# Why is the ac Stark shift $-\alpha\mathcal E_0^2/4$, and how does it turn into the ponderomotive energy?

## Question

I am trying to understand the light shift of the Sr clock states near the 813 nm magic wavelength, starting from time-dependent perturbation theory. The formula I want to reach is $\Delta E=-\alpha(\omega)\mathcal E_0^2/4$ for a field $\mathcal E_0\cos\omega t$, and I am stuck on three points.

1. The Hamiltonian depends on time, so what does an "energy shift" mean? When I compute the amplitude of the initial state to second order, I get a term that grows without bound.
2. Where do the factor $1/4$ and the sum over states for $\alpha(\omega)$ come from?
3. A free electron in the same field has a positive mean kinetic energy, the ponderomotive energy $U_p$. How can one formula give a negative shift at low frequency and a positive one at high frequency, and how can two different states have the same shift?

Could someone go through all the steps and finish with a numerical example?

## Answer

The growing term is a phase, and the rate at which that phase accumulates defines the energy shift. Its coefficient is the polarisability. A sum rule fixes the total strength of all transitions, and with it the shift at high frequency.

### 1. Premises and conventions

I use SI units. The electron has mass $m$ and charge $-e$, with $e>0$.

**The atom.** There are $N$ nonrelativistic electrons with the Hamiltonian

$$H_0=\sum_{j=1}^N\frac{\mathbf p_j^2}{2m}+V(\mathbf r_1,\dots,\mathbf r_N).$$

The potential $V$ contains the binding and the electron repulsion. It is a function of the positions and is unchanged by inversion. I take the eigenstates, $H_0|n\rangle=E_n|n\rangle$, to be discrete, orthonormal and complete, and the sums over them below to converge absolutely. The transition frequencies are $\omega_{nk}=(E_n-E_k)/\hbar$, so $\omega_{ni}$ is negative for a level $n$ below $i$. Spontaneous emission is not included.

**The field.** It is classical, polarised along $z$ and uniform over the atom (the electric dipole approximation). It has frequency $\omega>0$ and is switched on slowly from the distant past:

$$H(t)=H_0-d\,\mathcal E(t),\qquad \mathcal E(t)=\mathcal E_0e^{\eta t}\cos\omega t\quad(t\le0).$$

Here $\eta>0$, $\mathcal E_0$ is the peak amplitude, and

$$d=-eQ,\qquad Q=\sum_j z_j,\qquad d_{nk}=\langle n|d|k\rangle=d_{kn}^*.$$

**The initial state.** At $t\to-\infty$ the atom is in a nondegenerate state $|i\rangle$, which need not be the ground state. A nondegenerate state has definite parity and $d$ is odd, so $d_{ii}=0$.

**Weak, slow and off resonance.** For every level with $d_{ni}\ne0$,

$$\frac{|d_{ni}|\mathcal E_0}{\hbar}\ll|\omega_{ni}\pm\omega|,\qquad \eta\ll|\omega_{ni}\pm\omega|.$$

In addition $\eta\ll\omega$, and no level is in two-photon resonance, $|\omega_{ni}|=2\omega$. I expand to second order in $\mathcal E_0$ first and let $\eta\to0$ afterwards.

### 2. Separating the phase from the admixtures

Expand the state as

$$|\psi(t)\rangle=\sum_n c_n(t)\,e^{-iE_nt/\hbar}|n\rangle .$$

Insert this into $i\hbar\,\partial_t|\psi\rangle=H|\psi\rangle$ and project on $\langle n|$. The terms containing $H_0$ cancel, leaving

$$\dot c_n=\frac{i}{\hbar}\,\mathcal E(t)\sum_k d_{nk}\,e^{i\omega_{nk}t}c_k,\qquad c_n(-\infty)=\delta_{ni}.\tag{1}$$

A small energy shift acting for a long time produces a large phase, so $c_i$ cannot be assumed to stay near $1$. A common phase cancels in the ratios

$$b_n=\frac{c_n}{c_i}\qquad(n\ne i),$$

and these are the quantities to treat as small. Divide the $n=i$ member of (1) by $c_i$ and use $d_{ii}=0$:

$$\frac{d}{dt}\ln c_i=\frac{i}{\hbar}\,\mathcal E(t)\sum_{n\ne i}d_{in}\,e^{-i\omega_{ni}t}\,b_n.\tag{2}$$

For the other members, the quotient rule gives

$$\dot b_n=\frac{i}{\hbar}\,\mathcal E(t)\Big[d_{ni}e^{i\omega_{ni}t}+\sum_{k\ne i}d_{nk}e^{i\omega_{nk}t}b_k\Big]-b_n\frac{d}{dt}\ln c_i.\tag{3}$$

Equations (2) and (3) are equivalent to (1) as long as $c_i\ne0$.

Now count powers of $\mathcal E_0$. The first term in the bracket of (3) makes $b_n$ first order. Equation (2) then makes $\ln c_i$ second order. The sum over $k$ in (3) therefore contributes to $b_n$ at second order, and the last term at third order. To obtain $\ln c_i$ to second order it suffices to keep the first term of (3).

### 3. First order: the induced dipole

Write $\cos\omega t=(e^{i\omega t}+e^{-i\omega t})/2$. For real $\Delta$,

$$\int_{-\infty}^t e^{(\eta+i\Delta)t'}dt'=\frac{e^{(\eta+i\Delta)t}}{i(\Delta-i\eta)},$$

where the lower limit contributes nothing because $\eta>0$. Applying this with $\Delta=\omega_{ni}\pm\omega$ gives

$$b_n=\frac{d_{ni}\mathcal E_0e^{\eta t}}{2\hbar}\left[\frac{e^{i(\omega_{ni}+\omega)t}}{\omega_{ni}+\omega-i\eta}+\frac{e^{i(\omega_{ni}-\omega)t}}{\omega_{ni}-\omega-i\eta}\right].\tag{4}$$

The weak-field premise is thus the statement that $|b_n|\ll1$.

Define the two sums

$$A_\pm=\frac1\hbar\sum_{n\ne i}\frac{|d_{ni}|^2}{\omega_{ni}\pm\omega-i\eta}.$$

With $d_{in}d_{ni}=|d_{ni}|^2$, the combination that appears in (2) becomes

$$\sum_{n\ne i}d_{in}e^{-i\omega_{ni}t}b_n=\frac{\mathcal E_0e^{\eta t}}{2}\left(A_+e^{i\omega t}+A_-e^{-i\omega t}\right).\tag{5}$$

To first order $|c_i|^2=1$, and the mean dipole $\langle\psi|d|\psi\rangle$ is (5) plus its complex conjugate. As $\eta\to0$ both $A_\pm$ become real, so

$$\langle d\rangle=\alpha(\omega)\,\mathcal E_0\cos\omega t,\qquad \alpha(\omega)=\lim_{\eta\to0}\,(A_++A_-).$$

The ratio of induced dipole to field is by definition the polarisability. Putting the two fractions over a common denominator gives the sum over states:

$$\boxed{\;\alpha(\omega)=\frac{2}{\hbar}\sum_{n\ne i}\frac{\omega_{ni}\,|d_{ni}|^2}{\omega_{ni}^2-\omega^2}\;}\tag{6}$$

For an upward transition, $A_-$ holds the term that is resonant at $\omega=\omega_{ni}$, and $A_+$ holds the counter-rotating term. Dividing the latter by the corresponding term of (6) shows that it supplies the fraction

$$\frac{\omega_{ni}-\omega}{2\omega_{ni}}\tag{7}$$

of that line's contribution. This fraction vanishes at resonance and tends to $1/2$ at low frequency.

### 4. Second order: the secular phase

Insert (5) into (2) and multiply out the two exponentials of the cosine:

$$\frac{d}{dt}\ln c_i=\frac{i\mathcal E_0^2e^{2\eta t}}{4\hbar}\Big[A_++A_-+A_+e^{2i\omega t}+A_-e^{-2i\omega t}\Big].$$

The factor $1/4$ is the product of two factors $1/2$, one from each appearance of the cosine. Integrating from $-\infty$, where $\ln c_i=0$, gives

$$\ln c_i=\frac{i\mathcal E_0^2e^{2\eta t}}{8\hbar}\left[\frac{A_++A_-}{\eta}+\frac{A_+e^{2i\omega t}}{\eta+i\omega}+\frac{A_-e^{-2i\omega t}}{\eta-i\omega}\right].\tag{8}$$

This expression has three parts, which behave differently as $\eta\to0$.

**The oscillating part.** The last two terms tend to

$$\frac{\mathcal E_0^2}{8\hbar\omega}\left(A_+e^{2i\omega t}-A_-e^{-2i\omega t}\right).$$

This is bounded and periodic, with zero average over a cycle, so it accumulates nothing.

**The loss of population.** For real $\Delta$,

$$\frac1{\Delta-i\eta}=\frac{\Delta+i\eta}{\Delta^2+\eta^2}.\tag{9}$$

The imaginary part of $A_++A_-$ is therefore proportional to $\eta$, which cancels the $1/\eta$ in (8). It contributes the real term $-W/2$ to $\ln c_i$, where

$$W=\frac{\mathcal E_0^2e^{2\eta t}}{4\hbar^2}\sum_{n\ne i}|d_{ni}|^2\left[\frac1{(\omega_{ni}+\omega)^2+\eta^2}+\frac1{(\omega_{ni}-\omega)^2+\eta^2}\right].\tag{10}$$

Apart from oscillating terms, $|c_i|^2=1-W$ to second order. Squaring (4) shows that the non-oscillating part of $\sum_n|b_n|^2$ is this same $W$, so probability is conserved. Since $W$ follows the instantaneous squared amplitude and stays finite as $\eta\to0$, it describes an admixture of other states with no steady transition rate.

**The secular part.** The real part of $A_++A_-$ gives a phase $\theta$ proportional to $1/\eta$, that is, to the time for which the field has been on. By (9), this real part differs from $\alpha(\omega)$ by terms of order $\eta^2$, whose effect on the phase vanishes as $\eta\to0$. Hence

$$\theta(t)=\frac{\alpha\,\mathcal E_0^2e^{2\eta t}}{8\hbar\eta}=\frac{\alpha}{4\hbar}\int_{-\infty}^t\left(\mathcal E_0e^{\eta t'}\right)^2dt'.$$

The growing term in your expansion of $c_i$ is the term $i\theta$ of $e^{i\theta}=1+i\theta+\dots$. Working with $\ln c_i$ keeps it in the exponent.

The state can now be written as

$$|\psi(t)\rangle=\exp\left\{-\frac{i}{\hbar}\left[E_it-\frac{\alpha}{4}\int_{-\infty}^t\left(\mathcal E_0e^{\eta t'}\right)^2dt'\right]\right\}|\phi(t)\rangle .$$

The vector $|\phi\rangle$ contains the bounded parts of (8) and the admixtures $b_ne^{-i\omega_{ni}t}|n\rangle$. By (4) and (8), it repeats with the period of the field when $\eta\to0$. The prefactor turns at the rate $(E_i+\Delta E)/\hbar$, where at amplitude $\mathcal E_0$

$$\boxed{\;\Delta E=-\tfrac14\,\alpha(\omega)\,\mathcal E_0^2\;}\tag{11}$$

This answers your first point. The state is a periodic vector times $e^{-i(E_i+\Delta E)t/\hbar}$, and $E_i+\Delta E$ is called its quasienergy. By linearity, a superposition of two such states accumulates relative phase at the difference of their quasienergies divided by $\hbar$, so this difference sets the frequency of a clock built on them.

With a bar for the cycle average, (11) reads $\Delta E=-\tfrac12\alpha\,\overline{\mathcal E^2}$. One factor $1/2$ is that of an induced dipole, $-\int_0^{\mathcal E}\alpha\mathcal E'\,d\mathcal E'=-\tfrac12\alpha\mathcal E^2$, and the other is the average of $\cos^2\omega t$. Defining the local intensity by $I=\tfrac12\varepsilon_0c\,\mathcal E_0^2$ gives

$$\Delta E=-\frac{\alpha(\omega)\,I}{2\varepsilon_0c}.$$

### 5. The Thomas–Reiche–Kuhn sum rule

Define the dimensionless oscillator strengths

$$f_{ni}=\frac{2m\,\omega_{ni}|d_{ni}|^2}{\hbar e^2}=\frac{2m\,\omega_{ni}|Q_{ni}|^2}{\hbar}.\tag{12}$$

They are positive for upward transitions and negative for downward ones. In terms of them, (6) becomes

$$\alpha(\omega)=\frac{e^2}{m}\sum_{n\ne i}\frac{f_{ni}}{\omega_{ni}^2-\omega^2}.\tag{13}$$

An upward line lowers the energy of $|i\rangle$ when $\omega<\omega_{ni}$ and raises it when $\omega>\omega_{ni}$. In particular, a ground state driven below its first resonance has $\alpha>0$, and its energy is lowest where the intensity is highest.

To find the sum of the $f_{ni}$, let $P=\sum_jp_{zj}$, so that $[Q,P]=i\hbar N$. The potential commutes with $Q$, and $[p_{zj}^2,z_j]=-2i\hbar p_{zj}$. Therefore

$$[H_0,Q]=-\frac{i\hbar}{m}P,\qquad \big[Q,[H_0,Q]\big]=\frac{N\hbar^2}{m}.$$

Written out, the double commutator is $2QH_0Q-Q^2H_0-H_0Q^2$. Take its expectation value in $|i\rangle$ and insert the complete set of eigenstates:

$$\frac{N\hbar^2}{m}=2\sum_n(E_n-E_i)\,|Q_{ni}|^2=2\hbar\sum_n\omega_{ni}|Q_{ni}|^2 .$$

The operator $Q$ is symmetric in the electrons, so completeness among the antisymmetric states is sufficient for this step. Comparison with (12) gives

$$\sum_{n\ne i}f_{ni}=N.\tag{14}$$

The sum is independent of both the potential and the state $|i\rangle$.

### 6. The ponderomotive limit

A free classical electron obeys $m\dot v=-e\mathcal E_0\cos\omega t$. With zero drift velocity, the solution is $v=-(e\mathcal E_0/m\omega)\sin\omega t$. Its mean kinetic energy is the ponderomotive energy,

$$U_p=\tfrac12m\,\overline{v^2}=\frac{e^2\mathcal E_0^2}{4m\omega^2}.\tag{15}$$

Combining (11), (13) and (15) expresses the shift of the bound system in this unit:

$$\frac{\Delta E}{U_p}=\sum_{n\ne i}f_{ni}\,\frac{\omega^2}{\omega^2-\omega_{ni}^2}=N+\sum_{n\ne i}f_{ni}\,\frac{\omega_{ni}^2}{\omega^2-\omega_{ni}^2}.\tag{16}$$

The second form follows from writing $\omega^2=(\omega^2-\omega_{ni}^2)+\omega_{ni}^2$ in the numerator and using (14).

To bound the remainder, divide the lines into a low group with $|\omega_{ni}|\le\Omega<\omega$ and a high group with $|\omega_{ni}|\ge\Omega'>\omega$. The factor $\omega_{ni}^2/|\omega^2-\omega_{ni}^2|$ increases with $|\omega_{ni}|$ below $\omega$ and decreases above it. In each group it is therefore largest at the edge nearest to $\omega$, and the triangle inequality gives

$$\left|\frac{\Delta E}{U_p}-N\right|\le\frac{\Omega^2}{\omega^2-\Omega^2}\sum_{\rm low}|f_{ni}|+\frac{\Omega'^2}{\Omega'^2-\omega^2}\sum_{\rm high}|f_{ni}|.\tag{17}$$

"High frequency" means that both terms on the right are small compared with $N$. If all the strength lies at or below $\Omega$, the second term is absent and the first falls as $\Omega^2/\omega^2$. Then, for $\omega\gg\Omega$,

$$\boxed{\;\alpha(\omega)\to-\frac{Ne^2}{m\omega^2},\qquad \Delta E\to N\,U_p\;}\tag{18}$$

The shift is positive and equals the mean kinetic energy of $N$ free electrons. The potential has dropped out, so any two states that meet the condition have the same leading shift.

If instead there is a high group far above $\omega$, the first form of (16) shows that each of its lines contributes at most $|f_{ni}|\,\omega^2/(\Omega'^2-\omega^2)$ in magnitude. For $\Omega\ll\omega\ll\Omega'$ the ratio $\Delta E/U_p$ then tends to $\sum_{\rm low}f_{ni}$, which defines an effective number of active electrons.

Harmonic binding is a case in which all the strength does lie in a bounded range. Let $V$ be $\tfrac12m\omega_0^2\sum_j\mathbf r_j^2$ plus interactions that depend on differences of positions. The internal forces cancel in pairs, so $[H_0,P]=i\hbar m\omega_0^2Q$ and

$$\big[H_0,[H_0,Q]\big]=\hbar^2\omega_0^2\,Q.$$

Taking matrix elements gives $(\omega_{ni}^2-\omega_0^2)Q_{ni}=0$, so every line has $|\omega_{ni}|=\omega_0$. Equations (14) and (16) then yield

$$\Delta E=N\,U_p\,\frac{\omega^2}{\omega^2-\omega_0^2}.$$

This is negative below the resonance, positive above it, and tends to $NU_p$ as $\omega_0/\omega\to0$.

### 7. Numerical illustration: a model of the Sr clock states

Take a model atom with an assumed number $N$ = 2 of active electrons and two nondegenerate clock states, a lower one $g$ and an upper one $u$, with no dipole matrix element between them. Give $g$ one upward line and $u$ four. All line wavelengths $\lambda_n=2\pi c/\omega_{ni}$ and strengths in the table are **assumed** round parameters. They are chosen so that each state satisfies (14) and the two polarisabilities cross near 813 nm. The results belong to this model and are not data for strontium.

Let the light have wavelength 813 nm and local intensity 10 kW/cm². The amplitude $\mathcal E_0$ is then 2.74 × 10⁵ V/m. The table lists each line's term in (13), in the atomic unit $4\pi\varepsilon_0a_0^3$ (a.u., with $a_0$ the Bohr radius), and its term in (11).

| State | Assumed $\lambda_n$ (nm) | Assumed $f_{ni}$ | Term in $\alpha$ (a.u.) | Term in $\Delta E/h$ (kHz) |
|---|---|---|---|---|
| $g$ | 460 | 2 | 299.8 | -140.5 |
| $u$ | 2600 | 0.1 | -35.3 | 16.5 |
| $u$ | 680 | 0.2 | 148.3 | -69.5 |
| $u$ | 480 | 0.8 | 136.3 | -63.9 |
| $u$ | 320 | 0.9 | 52.5 | -24.6 |
| $u$, total | | 2 | 301.8 | -141.5 |

**The weak-field premise.** The largest value of $|d_{ni}|\mathcal E_0/(\hbar|\omega_{ni}-\omega|)$ among the five lines is 5.9 × 10⁻⁵, so the premise is met. The admixed population (10), at full amplitude and for $\eta\to0$, is 4.2 × 10⁻¹⁰ for $g$ and 1.3 × 10⁻⁹ for $u$. By (7), the counter-rotating term supplies 21.7 % of $\alpha_g$.

**The magic wavelength.** The light changes the clock frequency by

$$\delta\nu=\frac{\Delta E_u-\Delta E_g}{h}=-\frac{(\alpha_u-\alpha_g)\,\mathcal E_0^2}{4h},$$

which is −926 Hz at 813 nm. A magic wavelength is one at which $\alpha_u=\alpha_g$, so that $\delta\nu$ vanishes at second order whatever the intensity.

By (13), $\alpha_u-\alpha_g$ tends to $+\infty$ just on the long-wavelength side of the 680 nm line and to $-\infty$ just on the short-wavelength side of the 2600 nm line. It is continuous in between, so it has a zero there. Solving numerically gives a magic wavelength of **815.5 nm** for the model. At that wavelength both polarisabilities are 299.0 a.u., and both states have $\Delta E/h$ equal to -140.1 kHz. Both are drawn towards high intensity while their separation is unchanged.

The wavelength of the light is varied in the figure, which shows $\alpha_g$ and $\alpha_u$ from (13) with the assumed lines and strengths of the table held fixed. The curve for $u$ is the steeper one, raised at short wavelengths by the nearby 680 nm line and lowered at long wavelengths by the 2600 nm line, and it crosses the curve for $g$ at 815.5 nm. In the range shown, the light therefore lowers the clock frequency on the short-wavelength side of the crossing, where $\alpha_u>\alpha_g$, and raises it on the long-wavelength side.

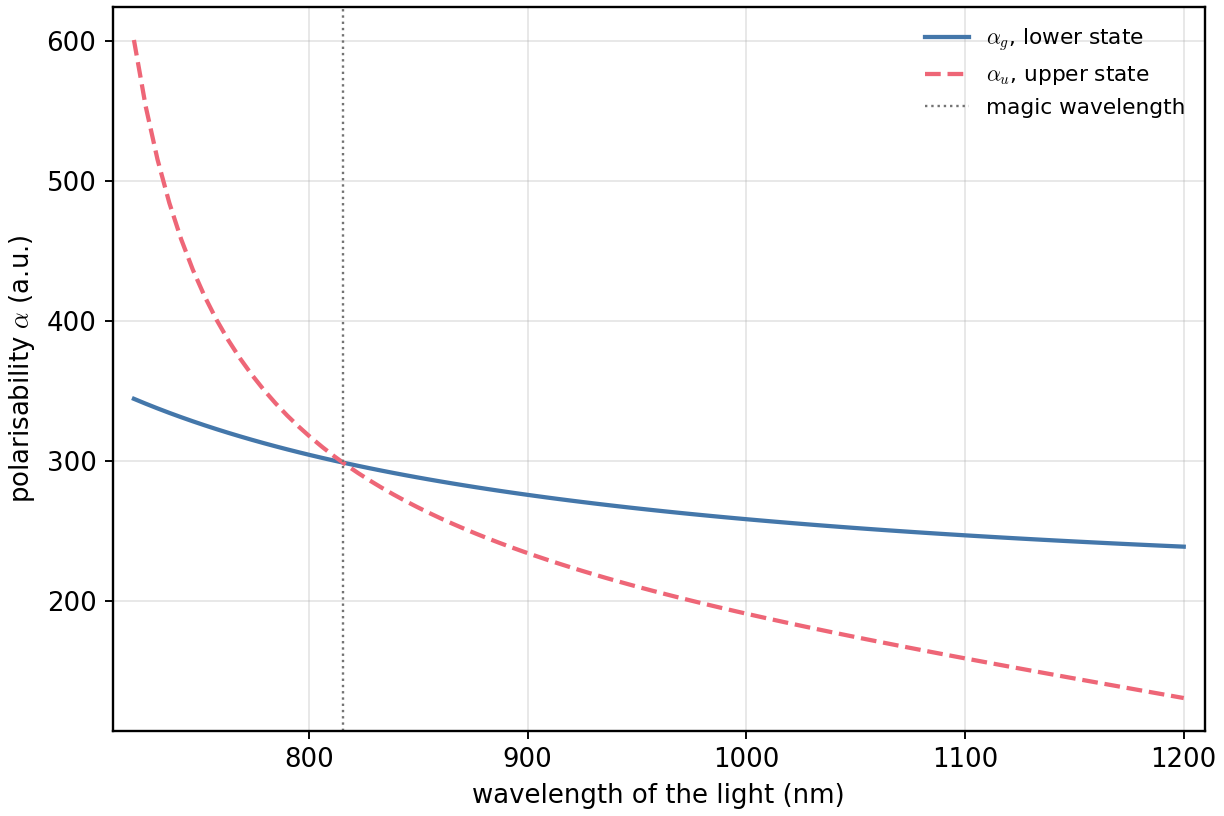

The sensitivity to the laser frequency $\nu_L=\omega/2\pi$ follows by differentiating (13):

$$\frac{d\,\delta\nu}{d\nu_L}=-\frac{\mathcal E_0^2}{4\hbar}\,\frac{d(\alpha_u-\alpha_g)}{d\omega},\qquad \frac{d\alpha}{d\omega}=\frac{2e^2\omega}{m}\sum_{n\ne i}\frac{f_{ni}}{(\omega_{ni}^2-\omega^2)^2}.$$

At the magic wavelength and the stated intensity, raising the laser frequency by 1 GHz changes the clock frequency by −0.80 Hz.

**Comparison with the ponderomotive limit.** At 813 nm, $2U_p/h$ is 298.5 kHz. It is positive, whereas both actual shifts are negative. The 2600 nm line is the one line below $\omega$. Its term in (16) is positive and equals 1.11 times its ponderomotive share $f_{ni}U_p$.

Now drive the same model at 50 nm, above all of its lines in frequency. The ratio $\Delta E/(2U_p)$ becomes 1.012 for $g$ and 1.016 for $u$. All the strengths are positive and the high group is empty, so (17), with $\Omega$ set by the 320 nm line, limits the departure of this ratio from $1$ to 0.025. Both states lie within that bound, with shifts close to the $2U_p$ of two free electrons.